Total energy versus the sum of orbital energies in Hartree–Fock theory

The Hartree–Fock determinant of the fluoride anion F⁻ assigns an orbital energy to each of ten electrons, and these ten numbers do not add up to the total energy. The relation between the two is derived below by two routes. Route A builds the Fock operator and takes its matrix elements. Route B rescales the orbitals in the energy functional and forms no Fock operator. At each line marked "Predict", write down an answer before reading on.

1. Conventions and the statement to be proved

Lengths are in bohr and energies in hartree. The Hamiltonian is nonrelativistic, the nuclei are clamped point charges Z_A at positions R_A, and all interactions are Coulombic. The energy is zero when all particles are at rest and infinitely far apart. The nuclei repel one another with a constant energy V_nn, and each electron has the one-electron operator

h = t + v,   t = −½∇²,   v(r) = −Σ_A Z_A/|r − R_A|.

An "atom" means one nucleus of charge Z at the origin with N electrons, so that v = −Z/|r| and V_nn = 0. The anion F⁻ is the case Z = 9, N = 10.

The wave function is one Slater determinant of N orthonormal spin orbitals φ_i. The indices i and j each run over all occupied spin orbitals. With 1 and 2 standing for the space and spin coordinates of two electrons, define

⟨ab|cd⟩ = ∬ φ_a*(1) φ_b*(2) (1/r₁₂) φ_c(1) φ_d(2) d1 d2,

⟨ab||cd⟩ = ⟨ab|cd⟩ − ⟨ab|dc⟩.

The Slater–Condon rules give the energy of the determinant:

E = H₁ + V_ee + V_nn,   (1)

H₁ = Σ_i h_ii = T + V_ne,   V_ee = ½ Σ_ij ⟨ij||ij⟩.

Here h_ii = ⟨i|h|i⟩, T = Σ_i ⟨i|t|i⟩ is the kinetic energy, and V_ne = Σ_i ⟨i|v|i⟩ is the electron–nucleus attraction. The repulsion V_ee includes exchange.

Predict: how many electron pairs does the double sum describe for F⁻, and what sign does each pair energy have?

Answer: expanding the square shows that

⟨ij||ij⟩ = ½ ∬ |φ_i(1)φ_j(2) − φ_j(1)φ_i(2)|² (1/r₁₂) d1 d2.

This vanishes for i = j, is positive for i ≠ j, and is symmetric in i and j. The 90 nonzero terms describe 45 pairs, and the factor ½ in V_ee counts each pair once.

The orbitals are drawn from a complex linear trial space, which is either complete or the span of a finite basis. A Hartree–Fock solution makes E stationary subject to ⟨i|j⟩ = δ_ij. By Lagrange's theorem there is then a Hermitian matrix λ for which

L = E − Σ_ij λ_ji (⟨i|j⟩ − δ_ij)   (2)

is stationary under every variation within the trial space, including variations that break orthonormality. For orbitals that are not orthonormal, E in (2) means the integral expression (1) as it stands, without division by a norm. The orbital energies ε_i are defined as the eigenvalues of λ, and Σε abbreviates their sum.

The claim is that

E = Σε − ½ Σ_ij ⟨ij||ij⟩ + V_nn,   (3)

E = ½ Σ_i (h_ii + ε_i) + V_nn,   (4)

and that, for an atom that obeys the virial theorem,

T = −E,   V_ee = Σε − E,   V_ne = 3E − Σε.   (5)

Both routes start from (1) and (2), and each proves the virial theorem by its own method.

2. Route A: matrix elements of the Fock operator

Step A1. Vary one orbital.

Replace φ_k by φ_k + δφ_k and keep the terms of first order. The one-electron energy changes by ⟨δφ_k|h|φ_k⟩ plus its complex conjugate.

Predict: does the factor ½ of V_ee survive in the variation?

Answer: it cancels. The function φ_k* occurs in the terms with i = k and again in the terms with j = k, so

δV_ee = ½ Σ_j ⟨δφ_k j||k j⟩ + ½ Σ_i ⟨i δφ_k||i k⟩ + complex conjugate.

Exchanging the names of the integration variables gives ⟨ab||cd⟩ = ⟨ba||dc⟩, so the two sums are equal. Define the mean-field operator u and the Fock operator f by

⟨a|u|b⟩ = Σ_j ⟨aj||bj⟩,   f = h + u.   (A1)

Both are Hermitian, and the variation of (2) becomes

δL = ⟨δφ_k|f|φ_k⟩ − Σ_j λ_jk ⟨δφ_k|φ_j⟩ + complex conjugate.

The variation may be multiplied by any complex phase, so the written part and its conjugate must vanish separately. For every χ in the trial space,

⟨χ|f|φ_k⟩ = Σ_j λ_jk ⟨χ|φ_j⟩.   (A2)

Step A2. Diagonalise the multipliers.

Choosing χ = φ_j in (A2) gives λ_jk = ⟨j|f|k⟩. A unitary mixing of the occupied orbitals leaves the projector Σ_j |j⟩⟨j| unchanged. Since u, H₁ and V_ee are determined by this projector, they are unchanged too. Choose the mixing that makes λ diagonal. The resulting canonical orbitals satisfy

⟨χ|f − ε_i|φ_i⟩ = 0   (A3)

for every χ in the trial space. In a finite basis these are the Roothaan–Hall equations. In the complete space they are the Hartree–Fock equations fφ_i = ε_i φ_i.

Step A3. Add the orbital energies.

Put χ = φ_i in (A3) and use (A1):

ε_i = h_ii + Σ_j ⟨ij||ij⟩.   (A4)

Predict: when (A4) is summed over the ten electrons of F⁻, how often does each of the 45 pairs appear?

Answer: twice. Each ε_i contains the whole interaction of electron i with its nine partners, so the pair (i, j) appears in ε_i and again in ε_j. Each one-electron term appears once. For any N,

Σε = Σ_i h_ii + Σ_ij ⟨ij||ij⟩ = H₁ + 2V_ee.   (A5)

Substituting H₁ = Σε − 2V_ee in (1) gives E = Σε − V_ee + V_nn, which is (3). Substituting instead V_ee = ½(Σε − H₁) gives E = ½(H₁ + Σε) + V_nn, which is (4). Because V_ee is positive for two or more electrons, Σε lies above the electronic energy E − V_nn.

Step A4. Obtain the virial theorem from a commutator.

Now take an atom and the complete trial space. Let D = r·∇, and suppose that the orbitals are smooth enough and decay fast enough for f to be Hermitian between φ_i and Dφ_i.

Predict: what is the expectation value of [D, f] = Df − fD in a canonical orbital?

Answer: zero. In the first term f acts to the right and gives ε_i⟨i|D|i⟩. In the second it acts to the left and gives the same number. Therefore

Σ_i ⟨i|[D, t] + [D, v] + [D, u]|i⟩ = 0.   (A6)

The product rule gives ∇²(Dφ) = D∇²φ + 2∇²φ, so [D, t] = −2t. For the nuclear attraction, [D, v] is multiplication by r·∇v, which equals −v. The first two parts of (A6) are thus −2T and −V_ne.

For the third part let X swap the coordinates of electrons 1 and 2, and put w = (1 − X)/r₁₂, so that ⟨ab||cd⟩ = ⟨ab|w|cd⟩. With D₁ acting on electron 1, (A1) gives

Σ_i ⟨i|[D, u]|i⟩ = Σ_ij ⟨ij|[D₁, w]|ij⟩.

Renaming both the electrons and the summation indices turns D₁ into D₂ without changing the sum, so D₁ may be replaced by ½(D₁ + D₂). This symmetric operator commutes with X, and differentiation gives

(r₁·∇₁ + r₂·∇₂)(1/r₁₂) = −1/r₁₂.

Hence [D₁ + D₂, w] = −w, and the third part is −½ Σ_ij ⟨ij||ij⟩ = −V_ee. Equation (A6) now reads

2T + V_ne + V_ee = 0.   (A7)

Since E = T + V_ne + V_ee for an atom, (A7) says E = −T.

Step A5. Separate the potential energies.

With V_nn = 0, equation (3) gives V_ee = Σε − E. Then

V_ne = E − T − V_ee = 2E − (Σε − E) = 3E − Σε.

This completes (5) by Route A.

3. Route B: two rescalings of the functional

Return to (1) and (2), and set aside everything in Section 2. A function that is stationary under all variations is stationary along any one-parameter family of them. Two such families suffice. The orbitals need not be canonical.

Step B1. Rescale the amplitudes.

Multiply every occupied orbital by the same real number s:

φ_i → sφ_i.

The trial space is linear, so the new orbitals belong to it. Their overlaps are s²δ_ij, which breaks the normalisation; this is permitted because L, with its multipliers held fixed, is stationary under such variations as well.

Predict: with which powers of s do H₁, V_ee and V_nn scale?

Answer: each term of H₁ contains two orbital factors, each term of V_ee contains four, and V_nn contains none. The powers are 2, 4 and 0. In the constraint term the factor (s² − 1)δ_ij selects the diagonal of λ, so

L(s) = s²H₁ + s⁴V_ee + V_nn − (s² − 1) tr λ.   (B1)

Step B2. Impose stationarity.

The solution lies at s = 1, where the derivative of (B1) must vanish:

2H₁ + 4V_ee − 2 tr λ = 0.

The trace of a Hermitian matrix is the sum of its eigenvalues, so tr λ = Σε and

Σε = H₁ + 2V_ee.   (B2)

The factor 2 has appeared as the ratio of the degrees of two homogeneous functionals, four to two.

Predict: which combinations of (1) and (B2) remove H₁, and which remove V_ee?

Answer: their difference removes H₁, leaving E − Σε = −V_ee + V_nn. With the definition of V_ee this is (3). Twice (1) minus (B2) removes V_ee, leaving 2E − Σε = H₁ + 2V_nn. Division by 2 gives (4).

Step B3. Rescale the lengths.

For an atom, compress all orbitals toward the nucleus by a common positive factor η, leaving the spin unchanged:

φ_i(r) → η^(3/2) φ_i(ηr).

The substitution r′ = ηr shows that every overlap keeps its value. The constraint term of (2) therefore stays zero, and L equals E along this family.

Predict: with which powers of η do T, V_ne and V_ee scale?

Answer: in the variable r′ the Laplacian brings a factor η², and each inverse distance brings a factor η. The prefactors of the orbitals cancel against the volume elements. Direct and exchange integrals contain the same 1/r₁₂ and scale alike. Thus

E(η) = η²T + η(V_ne + V_ee).   (B3)

In the complete space the compression is an allowed variation, so dE/dη vanishes at η = 1:

2T + V_ne + V_ee = 0.   (B4)

For a finite basis, take as a premise that the energy has also been made stationary with respect to a common length scale of all basis functions. A change of that scale at fixed expansion coefficients is the compression above. Readjusting the coefficients adds nothing in first order, because E is already stationary with respect to them. So (B4) holds under this premise too.

Step B4. Solve for the three components.

Equations (1), (B2) and (B4) form a linear system for an atom:

T + V_ne + V_ee = E,
T + V_ne + 2V_ee = Σε,
2T + V_ne + V_ee = 0.

Predict: do the two numbers E and Σε determine all three unknowns?

Answer: yes, because the determinant of the coefficients is 1. The third line minus the first gives T = −E. The second minus the first gives V_ee = Σε − E. Inserting both in the first gives V_ne = 3E − Σε. This completes (5) by Route B.

If the third line is not imposed, call its left side W, the virial defect. The first two lines then give

T = −E + W,   V_ee = Σε − E,   V_ne = 3E − Σε − W.   (B5)

The formula for V_ee is independent of W, whereas the other two require W = 0.

4. The relations at work in a model of F⁻

Take the closed-shell configuration 1s²2s²2p⁶, with shell occupations n_a = 2, 2, 6. Write each spatial orbital as √ζ P_a(ζr) Y_lm/r, where r is now the distance from the nucleus, Y_lm is a normalised spherical harmonic and ζ is a common scale. With x = ζr, choose the normalised radial functions

P_1s = 2x e^(−x),
P_2p = (2/√3) β^(5/2) x² e^(−βx),
P_2s = (P_2p − σP_1s)/√(1 − σ²).

The overlap σ = ∫ P_1s P_2p dx makes 2s orthogonal to 1s; all radial integrals run from 0 to ∞. The ratio of outer to inner exponent, β = 0.28, is an assumed parameter, and it gives σ = 0.2141. All numbers in this section belong to this minimal-basis model.

Predict: how many iterations are needed to reach self-consistency in this basis?

Answer: none. The basis contains ten spin orbitals and all are occupied, so the projector and the Fock operator are fixed once ζ is chosen. One diagonalisation solves (A3).

For closed shells, f connects functions of equal l, m and spin. Its elements are

f_ab = ζ²τ_ab − Zζμ_ab + ζγ_ab,

τ_ab = ∫ [½ P_a′P_b′ + l(l + 1)P_aP_b/(2x²)] dx,

μ_ab = ∫ (P_aP_b/x) dx,

where a prime means d/dx. The multipole expansion of 1/r₁₂ and the addition theorem for spherical harmonics turn (A1) into

γ_ab = Σ_c n_c [R_0(ab,cc) − ½ Σ_k Λ(l_a,k,l_c) R_k(ac,cb)],

R_k(ab,cd) = ∬ P_a(x)P_b(x) [x_<^k / x_>^(k+1)] P_c(y)P_d(y) dx dy.

Here c runs over the three shells, and x_< and x_> are the smaller and the larger of x and y. The weight Λ is the square of the Wigner 3j symbol with all projections zero. Its nonzero values for these shells are Λ(0,0,0) = 1, Λ(0,1,1) = Λ(1,1,0) = Λ(1,0,1) = 1/3 and Λ(1,2,1) = 2/15. The integrals are:

1s,1s:  τ_ab = 0.50000,  μ_ab = 1.00000,  γ_ab = 1.72284
2s,2s:  τ_ab = 0.04477,  μ_ab = 0.15378,  γ_ab = 0.90761
1s,2s:  τ_ab = -0.12569,  μ_ab = -0.12569,  γ_ab = -0.07369
2p,2p:  τ_ab = 0.03920,  μ_ab = 0.14000,  γ_ab = 0.94341

Define the totals

τ = Σ_a n_a τ_aa = 1.32475,
μ = Σ_a n_a μ_aa = 3.14756,
γ = ½ Σ_a n_a γ_aa = 5.46068.

Then T = τζ², V_ne = −Zμζ and V_ee = γζ, so that

E(ζ) = τζ² − (Zμ − γ)ζ.

This parabola has its minimum at ζ₀ = (Zμ − γ)/(2τ) = 8.6308. Direct evaluation at ζ₀ gives, in hartree,

T = 98.682,   V_ne = -244.494,   V_ee = 47.130,
H₁ = -145.812,   E = -98.682.

Diagonalising the 2 × 2 block of s functions and reading off the 2p element gives, in hartree,

ε_1s = -25.5646,   ε_2s = -0.7741,   ε_2p = 0.1876.

The model's 2p value is positive, which (A3) in a finite basis allows. The sum is

Σε = 2ε_1s + 2ε_2s + 6ε_2p = -51.552 hartree.

Predict: using E and Σε alone, find the repulsion and the nuclear attraction. Then recover E from H₁ and Σε.

Answer: in hartree,

Σε − E = 47.130,
3E − Σε = -244.494,
½(H₁ + Σε) = -98.682.

These reproduce V_ee, V_ne and E. Taking Σε for the total energy would put the model anion too high by its entire electron repulsion.

Predict: now set ζ = Z = 9, keep β, and diagonalise again. Which of the three checks still succeed?

Answer: the first and the third. The orbitals still solve (A3) in their basis, but the scale is no longer optimal. The new values are E = -98.501, H₁ = -147.647 and Σε = -49.355 hartree. The comparison, in hartree, is

Σε − E = 49.146  against  V_ee = 49.146,
3E − Σε = -246.148  against  V_ne = -254.952,
½(H₁ + Σε) = -98.501  against  E = -98.501.

By (B5) the mismatch in the second line is W. For the parabola,

W = ζ dE/dζ = 2τζ(ζ − ζ₀),   E(ζ) − E(ζ₀) = τ(ζ − ζ₀)².

The mismatch is of first order in the displacement of the scale, while the rise in energy is of second order. Here W = 8.803 hartree, which exceeds the rise of 0.181 hartree.

Does a nearly optimal energy guarantee that 3E − Σε is nearly V_ne? The plot shows the error W of this formula and the rise E(ζ) − E(ζ₀) against the scale ζ, with Z = 9 and β = 0.28 held fixed. Both vanish at ζ₀ = 8.6308, but the rise only touches zero while W crosses it with a steep slope, so a scale that costs little in energy can still leave a large error in the last relation of (5).

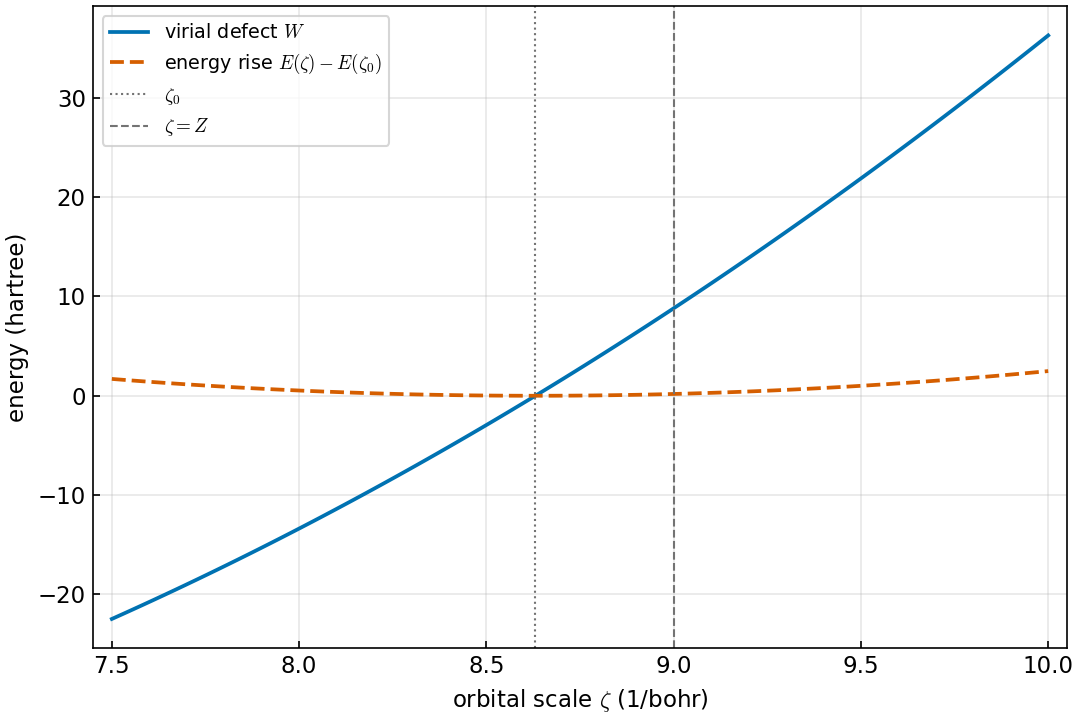

5. What each route assumes

Both routes assume the energy expression (1) for one determinant with clamped nuclei, and both define the orbital energies through (2). Both count spin orbitals, so a doubly occupied spatial orbital enters every sum twice. Neither needs the stationary point to be a minimum, and neither restricts the net charge or the signs of the ε_i.

For (3) and (4), Route A uses the explicit form of the integrals. It needs their symmetry under exchange of the two electrons, a Fock operator built from the same orbitals that enter E, and the freedom to choose χ = φ_i in (A3). That freedom exists in a finite basis as well as in the complete space. In return, the route yields each orbital energy separately through (A4).

Predict: take orthonormal orbitals that are not stationary, build f from them, and use ⟨i|f|i⟩ in place of ε_i. Does (4) fail?

Answer: it still holds. By (A1), ⟨i|f|i⟩ equals the right side of (A4) for any orthonormal set, and the counting in Step A3 goes through unchanged. Stationarity serves in Route A to identify these diagonal elements with the multipliers. Agreement in (4) is therefore no proof of self-consistency.

For the virial theorem, Route A needs more: (A3) must also hold with χ = Dφ_i, and the integrations by parts must leave no boundary terms. The complete space supplies the first condition. The model basis does not, because D turns e^(−ζr) into −ζr e^(−ζr), which lies outside its span for β ≠ 1. Step A4 thus gives no information about the model's virial defect at either scale.

For (3) and (4), Route B needs stationarity of L along the amplitude scaling and the degrees of homogeneity, two for H₁ and four for V_ee. It uses neither the detailed form of the integrals nor canonical orbitals. The common scaling yields the trace of λ and leaves its individual eigenvalues undetermined.

Predict: delete the exchange integrals and the terms with i = j from (1), and keep one multiplier for the norm of each orbital. This defines the Hartree problem. Does (4) survive?

Answer: yes. The repulsion is now half the sum of ⟨ij|ij⟩ over i ≠ j, which still has degree four. Equations (B1) and (B2) keep their form, so (4) follows, and (3) holds with this repulsion in place of ½ Σ_ij ⟨ij||ij⟩.

For the virial theorem, Route B needs stationarity along one further direction, the common compression of all orbitals. The F⁻ model meets this condition at ζ₀ for any chosen β, so it obeys (5) although its basis has just five spatial functions.

Finally, both proofs of (5) assume Coulomb forces and a single nucleus at the origin. Route A uses this in r·∇v = −v, and Route B uses it in the proportionality of V_ne to η. Equations (3) and (4) were obtained before that premise was introduced, so they hold for any arrangement of clamped nuclei, where they give V_ee = Σε − E + V_nn.